\section*{Optimal step for finite-difference force checks}

\subsection*{Premises and conventions}

A force check compares the force obtained from an analytic energy gradient with a difference quotient of total energies. Let $x$ be the coordinate of one nucleus along a fixed direction, with all other nuclei held fixed, and let $E(x)$ be the energy at full self-consistency. Primes denote derivatives with respect to $x$. The force component to be checked at the point $x_0$ is
\begin{equation}
F=-E'(x_0).
\end{equation}
Three premises are used.

\begin{itemize}
\item[(P1)] \emph{Smoothness.} $E$ is three times continuously differentiable on $I=[x_0-H,\,x_0+H]$, and the step $h$ satisfies $0<h\le H$. For $n=2,3$ we write
\begin{equation}
M_n=\max_{x\in I}|E^{(n)}(x)|,\qquad m_n=\min_{x\in I}|E^{(n)}(x)|.
\end{equation}
\item[(P2)] \emph{Bounded noise.} The self-consistent-field (SCF) calculation returns
\begin{equation}
\tilde E(x)=E(x)+\delta(x),\qquad |\delta(x)|\le\varepsilon,
\end{equation}
where $\varepsilon>0$. The noise $\delta$ comprises the convergence and rounding errors of a single energy. At distinct points it may take any values within this bound.
\item[(P3)] \emph{Arithmetic.} The displaced positions and the difference quotients are formed without further error.
\end{itemize}

The central and forward estimates of the force, each built from two energies, are
\begin{equation}\label{eq:estimates}
F_c(h)=-\frac{\tilde E(x_0+h)-\tilde E(x_0-h)}{2h},\qquad
F_f(h)=-\frac{\tilde E(x_0+h)-\tilde E(x_0)}{h}.
\end{equation}
Their \emph{worst-case errors} $W_c(h)$ and $W_f(h)$ are the largest values of $|F_c-F|$ and $|F_f-F|$ over all noise allowed by (P2), for the given curve $E$.

\subsection*{Statement}

\textbf{(a) Error bounds.} Under (P1)--(P3),
\begin{equation}\label{eq:bounds}
W_c(h)\le B_c(h)=\frac{M_3h^2}{6}+\frac{\varepsilon}{h},\qquad
W_f(h)\le B_f(h)=\frac{M_2h}{2}+\frac{2\varepsilon}{h}.
\end{equation}
No smaller bounds follow from $\varepsilon$ and the respective $M_n$.

\textbf{(b) Optimal steps.} For $M_3>0$ the central bound has its minimum $B_c^*$ at the step $h_c$, where
\begin{equation}\label{eq:central}
h_c=\left(\frac{3\varepsilon}{M_3}\right)^{1/3},\qquad
B_c^*=\frac{3\varepsilon}{2h_c}=\left(\frac{9M_3\varepsilon^2}{8}\right)^{1/3}.
\end{equation}
For $M_2>0$ the forward bound has its minimum $B_f^*$ at the step $h_f$, where
\begin{equation}\label{eq:forward}
h_f=2\sqrt{\frac{\varepsilon}{M_2}},\qquad
B_f^*=2\sqrt{\varepsilon M_2}.
\end{equation}
These steps are admissible when $h_c\le H$ and $h_f\le H$, which is assumed from here on.

\textbf{(c) Local form.} Let $m_3>0$ for the central estimate and $m_2>0$ for the forward estimate. The smallest worst-case errors are enclosed by
\begin{equation}\label{eq:bracket}
\left(\frac{9m_3\varepsilon^2}{8}\right)^{1/3}\le\min_h W_c\le B_c^*,\qquad
2\sqrt{\varepsilon m_2}\le\min_h W_f\le B_f^*.
\end{equation}
As $\varepsilon\to0$ at fixed $I$, the steps that minimise $W_c$ and $W_f$, and the minima themselves, are asymptotically equal to
\begin{equation}\label{eq:localc}
\hat h_c=\left(\frac{3\varepsilon}{|E'''(x_0)|}\right)^{1/3},\qquad
\hat B_c=\frac{3\varepsilon}{2\hat h_c},
\end{equation}
\begin{equation}\label{eq:localf}
\hat h_f=2\sqrt{\frac{\varepsilon}{|E''(x_0)|}},\qquad
\hat B_f=2\sqrt{\varepsilon\,|E''(x_0)|}.
\end{equation}
Here ``asymptotically equal'' means that the ratio tends to 1.

\subsection*{Proof}

\paragraph{Step 1: separation of the errors.}
The estimates \eqref{eq:estimates} are linear in $\tilde E=E+\delta$. By (P3) their errors therefore split into a truncation part $T$ and a noise part $N$,
\begin{equation}
F_c-F=-(T_c+N_c),\qquad F_f-F=-(T_f+N_f),
\end{equation}
with
\begin{equation}\label{eq:Tc}
T_c=\frac{E(x_0+h)-E(x_0-h)}{2h}-E'(x_0),\qquad
N_c=\frac{\delta(x_0+h)-\delta(x_0-h)}{2h},
\end{equation}
\begin{equation}\label{eq:Tf}
T_f=\frac{E(x_0+h)-E(x_0)}{h}-E'(x_0),\qquad
N_f=\frac{\delta(x_0+h)-\delta(x_0)}{h}.
\end{equation}

\paragraph{Step 2: truncation.}
By (P1), Taylor's theorem with the Lagrange remainder applies on both sides of $x_0$:
\begin{equation}
E(x_0\pm h)=E(x_0)\pm hE'(x_0)+\frac{h^2}{2}E''(x_0)\pm\frac{h^3}{6}E'''(\xi_\pm),
\end{equation}
where $\xi_\pm$ lies between $x_0$ and $x_0\pm h$. On subtracting the two expansions, the terms of even order cancel. Division by $2h$ leaves
\begin{equation}
T_c=\frac{h^2}{6}\,\frac{E'''(\xi_+)+E'''(\xi_-)}{2}=\frac{h^2}{6}E'''(\xi_c).
\end{equation}
The second equality follows from the intermediate value theorem: $E'''$ is continuous, so it takes the mean of its values at $\xi_-$ and $\xi_+$ at some point $\xi_c$ between them. In particular $|\xi_c-x_0|\le h$.

For the forward estimate the expansion is stopped one order earlier,
\begin{equation}
E(x_0+h)=E(x_0)+hE'(x_0)+\frac{h^2}{2}E''(\xi_f),
\end{equation}
with $\xi_f$ between $x_0$ and $x_0+h$. Insertion into \eqref{eq:Tf} gives
\begin{equation}
T_f=\frac{h}{2}E''(\xi_f).
\end{equation}

\paragraph{Step 3: noise.}
By (P2) and the triangle inequality, two values of $\delta$ differ by at most $2\varepsilon$. The denominators in \eqref{eq:Tc} and \eqref{eq:Tf} then give
\begin{equation}
|N_c|\le\frac{\varepsilon}{h},\qquad |N_f|\le\frac{2\varepsilon}{h}.
\end{equation}
Each limit is reached when $\delta=+\varepsilon$ at one of the two points and $\delta=-\varepsilon$ at the other. Exchanging these values reverses the sign of $N$, so the noise can be given the sign of $T$, and the two magnitudes then add. Hence
\begin{equation}\label{eq:W}
\begin{aligned}
W_c(h)&=|T_c|+\frac{\varepsilon}{h}=\frac{h^2}{6}|E'''(\xi_c)|+\frac{\varepsilon}{h},\\
W_f(h)&=|T_f|+\frac{2\varepsilon}{h}=\frac{h}{2}|E''(\xi_f)|+\frac{2\varepsilon}{h}.
\end{aligned}
\end{equation}
Both $\xi_c$ and $\xi_f$ lie in $I$, so replacing the derivatives by their maxima yields \eqref{eq:bounds}. For the cubic $E=M_3(x-x_0)^3/6$ the third derivative is constant and $W_c=B_c$ at every step. For the parabola $E=M_2(x-x_0)^2/2$, likewise, $W_f=B_f$. The bounds are thus attained, which completes the proof of (a).

\paragraph{Step 4: minimum of the central bound.}
The stationarity condition is
\begin{equation}
\frac{dB_c}{dh}=\frac{M_3h}{3}-\frac{\varepsilon}{h^2}=0 .
\end{equation}
It gives $h^3=3\varepsilon/M_3$, whose positive root is $h_c$. At this step the truncation term is
\begin{equation}
\frac{M_3h_c^2}{6}=\frac{M_3h_c^3}{6h_c}=\frac{\varepsilon}{2h_c},
\end{equation}
which is half the noise term. The two terms add to $3\varepsilon/(2h_c)$, and the cube of this sum is $27\varepsilon^3/(8h_c^3)=9M_3\varepsilon^2/8$, as stated in \eqref{eq:central}.

To see that the stationary point is the global minimum, put $h=uh_c$ with $u>0$. The truncation term, one third of $B_c^*$ at $u=1$, scales as $u^2$. The noise term, two thirds of $B_c^*$, scales as $1/u$. Therefore
\begin{equation}\label{eq:gc}
\frac{B_c(uh_c)}{B_c^*}=g_c(u)=\frac13\left(u^2+\frac2u\right)=1+\frac{(u-1)^2(u+2)}{3u},
\end{equation}
which exceeds 1 for every $u\ne1$.

\paragraph{Step 5: minimum of the forward bound.}
Here the condition is
\begin{equation}
\frac{dB_f}{dh}=\frac{M_2}{2}-\frac{2\varepsilon}{h^2}=0 ,
\end{equation}
so that $h^2=4\varepsilon/M_2$, with the positive root $h_f$. The truncation term $M_2h_f/2$ and the noise term $2\varepsilon/h_f$ both equal $\sqrt{\varepsilon M_2}$, and their sum is the value in \eqref{eq:forward}. With $h=uh_f$,
\begin{equation}\label{eq:gf}
\frac{B_f(uh_f)}{B_f^*}=g_f(u)=\frac12\left(u+\frac1u\right)=1+\frac{(u-1)^2}{2u},
\end{equation}
which again exceeds 1 for every $u\ne1$. This proves (b).

\paragraph{Step 6: enclosure of the smallest error.}
The functions $W_c$ and $W_f$ are continuous on $0<h\le H$ and diverge as $h\to0$, so each has a minimum. The upper limits in \eqref{eq:bracket} follow by evaluating \eqref{eq:bounds} at $h_c$ and $h_f$. For the lower limits, \eqref{eq:W} gives
\begin{equation}
W_c(h)\ge\frac{m_3h^2}{6}+\frac{\varepsilon}{h},\qquad
W_f(h)\ge\frac{m_2h}{2}+\frac{2\varepsilon}{h}.
\end{equation}
Steps 4 and 5, with $m_n$ in place of $M_n$, supply the minima of the right-hand sides over all $h>0$. These are the lower limits in \eqref{eq:bracket}.

\paragraph{Step 7: the limit of small noise.}
Put $h=u\hat h_c$ in \eqref{eq:W}. Then
\begin{equation}\label{eq:scaled}
\frac{W_c}{\hat B_c}=\frac13\left(\theta u^2+\frac2u\right),\qquad
\theta=\frac{|E'''(\xi_c)|}{|E'''(x_0)|}.
\end{equation}
The factor $\theta$ depends on the step, but it lies between the positive constants $\theta_-=m_3/|E'''(x_0)|$ and $\theta_+=M_3/|E'''(x_0)|$. Let $u_*$ belong to a minimum of $W_c$, and take $\varepsilon$ so small that $\hat h_c\le H$. The value of \eqref{eq:scaled} at $u_*$ cannot exceed its value at $u=1$, so $\theta_-u_*^2+2/u_*\le\theta_++2$. Both terms on the left are positive, and each obeys the inequality separately:
\begin{equation}
\frac{2}{\theta_++2}\le u_*\le\sqrt{\frac{\theta_++2}{\theta_-}} .
\end{equation}
These limits do not depend on $\varepsilon$. As $\varepsilon\to0$, the steps $\hat h_c$ and $u_*\hat h_c$ therefore both tend to zero. For both, $\xi_c\to x_0$, and $\theta\to1$ by the continuity of $E'''$. The comparison of the two values of \eqref{eq:scaled} now reads $g_c(u_*)\le1+o(1)$, where $o(1)$ vanishes with $\varepsilon$. By \eqref{eq:gc} this forces $u_*\to1$, and \eqref{eq:scaled} then gives $\min W_c/\hat B_c\to1$.

For the forward estimate, $h=u\hat h_f$ gives $W_f/\hat B_f=(\theta u+1/u)/2$ with $\theta=|E''(\xi_f)|/|E''(x_0)|$. With $\theta_\pm$ formed from $m_2$ and $M_2$, the same comparison confines $u_*$ between $1/(\theta_++1)$ and $(\theta_++1)/\theta_-$. Thus $\theta\to1$ and $g_f(u_*)\le1+o(1)$, and \eqref{eq:gf} forces $u_*\to1$ and $\min W_f/\hat B_f\to1$. This proves (c).

\subsection*{Consequences}

\paragraph{Acceptance criterion.}
Let $F_a$ be the analytic force and $\eta\ge0$ the error allowed in it. Accept $F_a$ when
\begin{equation}\label{eq:accept}
|F_a-F_c(h)|\le\eta+B_c(h).
\end{equation}
By the triangle inequality, $|F_a-F_c|$ differs from $|F_a-F|$ by at most $B_c$. A force with $|F_a-F|\le\eta$ is therefore accepted, and a force with $|F_a-F|>\eta+2B_c$ is rejected, whatever values the noise takes. The range between these thresholds has the width $2B_c$, which is smallest at $h=h_c$. The same argument holds for the forward estimate with $B_f$ and $h_f$.

\paragraph{Sensitivity to the step.}
Equation \eqref{eq:gc} gives $g_c(2)=5/3$ and $g_c(1/2)=17/12$. Since $g_c$ is convex, an admissible step within a factor of 2 of $h_c$ raises the bound by a factor of at most $5/3$. Because $h_c\propto\varepsilon^{1/3}$, this covers a step chosen from a noise level misjudged by up to a factor of 8. For the forward estimate $g_f(2)=g_f(1/2)=5/4$, and a factor of 2 in the step corresponds to a factor of 4 in $\varepsilon$.

\paragraph{Required noise level.}
Solving $B_c^*\le\tau$ and $B_f^*\le\tau$ for $\varepsilon$ shows that a force accuracy $\tau$ is guaranteed at the optimal step if
\begin{equation}\label{eq:required}
\varepsilon\le\sqrt{\frac{8\tau^3}{9M_3}}\quad\text{(central)},\qquad
\varepsilon\le\frac{\tau^2}{4M_2}\quad\text{(forward)}.
\end{equation}
At a given noise level the two optimal bounds have the ratio
\begin{equation}\label{eq:ratio}
\frac{B_f^*}{B_c^*}=\left(\frac83\right)^{2/3}\left(\frac{M_2^3}{M_3^2\,\varepsilon}\right)^{1/6},
\end{equation}
which grows as $\varepsilon^{-1/6}$ when the noise is reduced.

\subsection*{Numerical illustration: a Morse model of H$_2$}

Energies are in hartree ($E_h$) and lengths in bohr ($a_0$). One nucleus is moved along the bond, so that $x$ is the bond length. The energy is the Morse curve
\begin{equation}
E(x)=D(1-y)^2,\qquad y=e^{-\alpha(x-x_e)},
\end{equation}
with the assumed parameters $D=0.17\,E_h$, $\alpha=1.0\,a_0^{-1}$ and $x_e=1.4\,a_0$. All results below belong to this model. The force is checked at $x_0=1.6\,a_0$, with $H=0.02\,a_0$ and the SCF noise bound $\varepsilon=1 \times 10^{-8}\,E_h$.

Since $y'=-\alpha y$, repeated differentiation gives
\begin{equation}
\begin{aligned}
E'&=2D\alpha\,(y-y^2), & E''&=2D\alpha^2(2y^2-y),\\
E'''&=2D\alpha^3(y-4y^2), & E''''&=2D\alpha^4(8y^2-y).
\end{aligned}
\end{equation}
At $x_0$, where $y=y_0=0.8187$, the force is $F=-0.05046\,E_h/a_0$, and the higher derivatives are $E''=0.1774\,E_h/a_0^2$ and $E'''=-0.6333\,E_h/a_0^3$.

Throughout $I$ we have $y>1/2$, so $E''>0$, $E'''<0$ and $E''''>0$. Both $|E''|$ and $|E'''|$ thus decrease with $x$, taking their maxima at $x_0-H$ and their minima at $x_0+H$. This gives $M_2=0.190$ and $m_2=0.165$ in $E_h/a_0^2$, and $M_3=0.665$ and $m_3=0.603$ in $E_h/a_0^3$. Equations \eqref{eq:central} and \eqref{eq:forward} yield
\begin{equation}
\begin{aligned}
h_c&=0.00356\,a_0, & B_c^*&=4.21 \times 10^{-6}\,E_h/a_0,\\
h_f&=4.58 \times 10^{-4}\,a_0, & B_f^*&=8.73 \times 10^{-5}\,E_h/a_0.
\end{aligned}
\end{equation}
Both steps are smaller than $H$, as required.

For this curve the truncation errors \eqref{eq:Tc} and \eqref{eq:Tf} have the closed forms
\begin{equation}
\begin{aligned}
T_c&=\frac{D}{h}\left[2y_0\sinh(\alpha h)-y_0^2\sinh(2\alpha h)\right]+F,\\
T_f&=\frac{D}{h}\left[2y_0\left(1-e^{-\alpha h}\right)-y_0^2\left(1-e^{-2\alpha h}\right)\right]+F.
\end{aligned}
\end{equation}
Inserted into \eqref{eq:W}, they give the worst-case errors without any expansion in $h$. The table compares these with the bounds \eqref{eq:bounds}; steps are in $a_0$ and errors in $E_h/a_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ & $W_c$ & $B_c$ & $W_f$ & $B_f$\\
\hline
$1 \times 10^{-5}$ & $0.00100$ & $0.00100$ & $0.00200$ & $0.00200$\\
$1 \times 10^{-4}$ & $1.00 \times 10^{-4}$ & $1.00 \times 10^{-4}$ & $2.09 \times 10^{-4}$ & $2.10 \times 10^{-4}$\\
$h_f$ & $2.18 \times 10^{-5}$ & $2.18 \times 10^{-5}$ & $8.43 \times 10^{-5}$ & $8.73 \times 10^{-5}$\\
$0.001$ & $1.01 \times 10^{-5}$ & $1.01 \times 10^{-5}$ & $1.09 \times 10^{-4}$ & $1.15 \times 10^{-4}$\\
$h_c$ & $4.15 \times 10^{-6}$ & $4.21 \times 10^{-6}$ & $3.20 \times 10^{-4}$ & $3.45 \times 10^{-4}$\\
$0.01$ & $1.16 \times 10^{-5}$ & $1.21 \times 10^{-5}$ & $8.79 \times 10^{-4}$ & $9.54 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

Numerical minimisation gives $\min W_c=4.146 \times 10^{-6}\,E_h/a_0$ at $h=0.003618\,a_0$, and $\min W_f=8.423 \times 10^{-5}\,E_h/a_0$ at $h=4.750 \times 10^{-4}\,a_0$. Both minima lie within the enclosures \eqref{eq:bracket}, whose lower limits are $4.08 \times 10^{-6}$ and $8.13 \times 10^{-5}\,E_h/a_0$. The local formulas \eqref{eq:localc} and \eqref{eq:localf} give
\begin{equation}
\begin{aligned}
\hat h_c&=0.003618\,a_0, & \hat B_c&=4.146 \times 10^{-6}\,E_h/a_0,\\
\hat h_f&=4.748 \times 10^{-4}\,a_0, & \hat B_f&=8.425 \times 10^{-5}\,E_h/a_0,
\end{aligned}
\end{equation}
and each of these differs from the numerical value by less than one part in a thousand.

Each worst-case error passes through a single minimum, close to $h_f$ for the forward estimate and, lower and at a larger step, close to $h_c$ for the central one. The figure shows $W_c$ and $W_f$ against $h$ on logarithmic axes, together with the bounds \eqref{eq:bounds}, which they follow closely, for $x_0=1.6\,a_0$, $H=0.02\,a_0$ and $\varepsilon=1 \times 10^{-8}\,E_h$. At small steps the noise dominates and both errors fall as $1/h$; at large steps truncation takes over, and $W_c$ rises as $h^2$ and $W_f$ nearly as $h$.

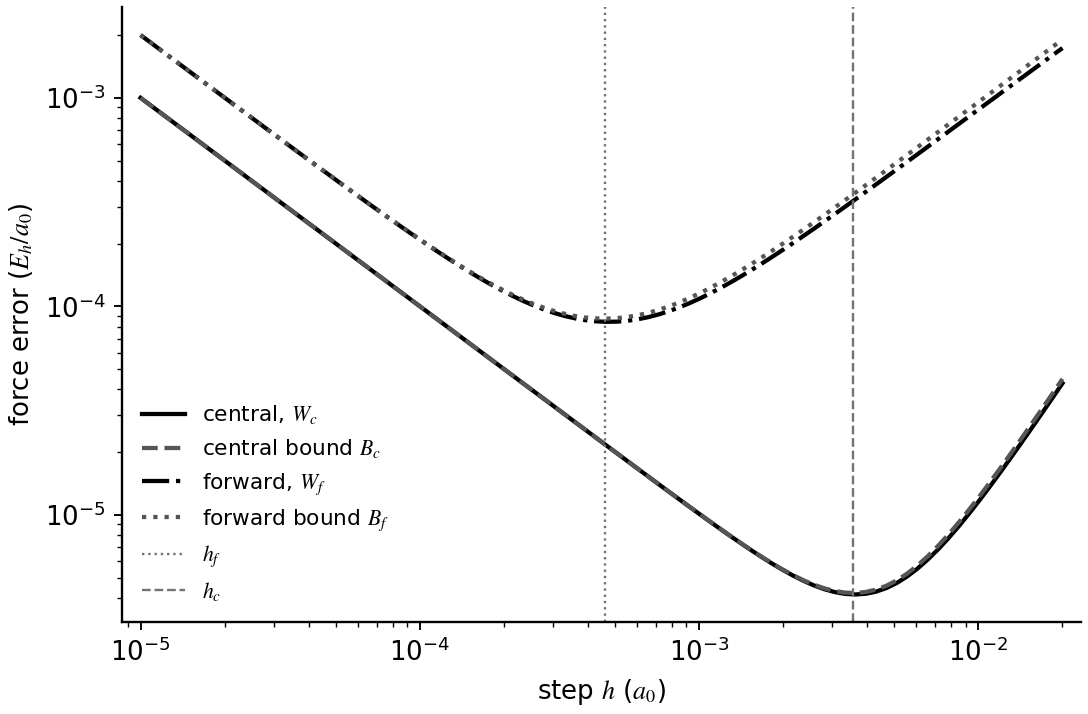

With $\eta=0$ and the step $h_c=0.00188$~\AA, the criterion \eqref{eq:accept} accepts the correct force and rejects every force that is wrong by more than $2B_c^*=8.43 \times 10^{-6}\,E_h/a_0$, or $4.33 \times 10^{-4}$~eV/\AA. By \eqref{eq:ratio}, the corresponding threshold of the forward check is $20.7$ times as large. By \eqref{eq:required}, the forward bound matches the central one when its energy noise is lowered from $1 \times 10^{-8}\,E_h$ to $2.3 \times 10^{-11}\,E_h$.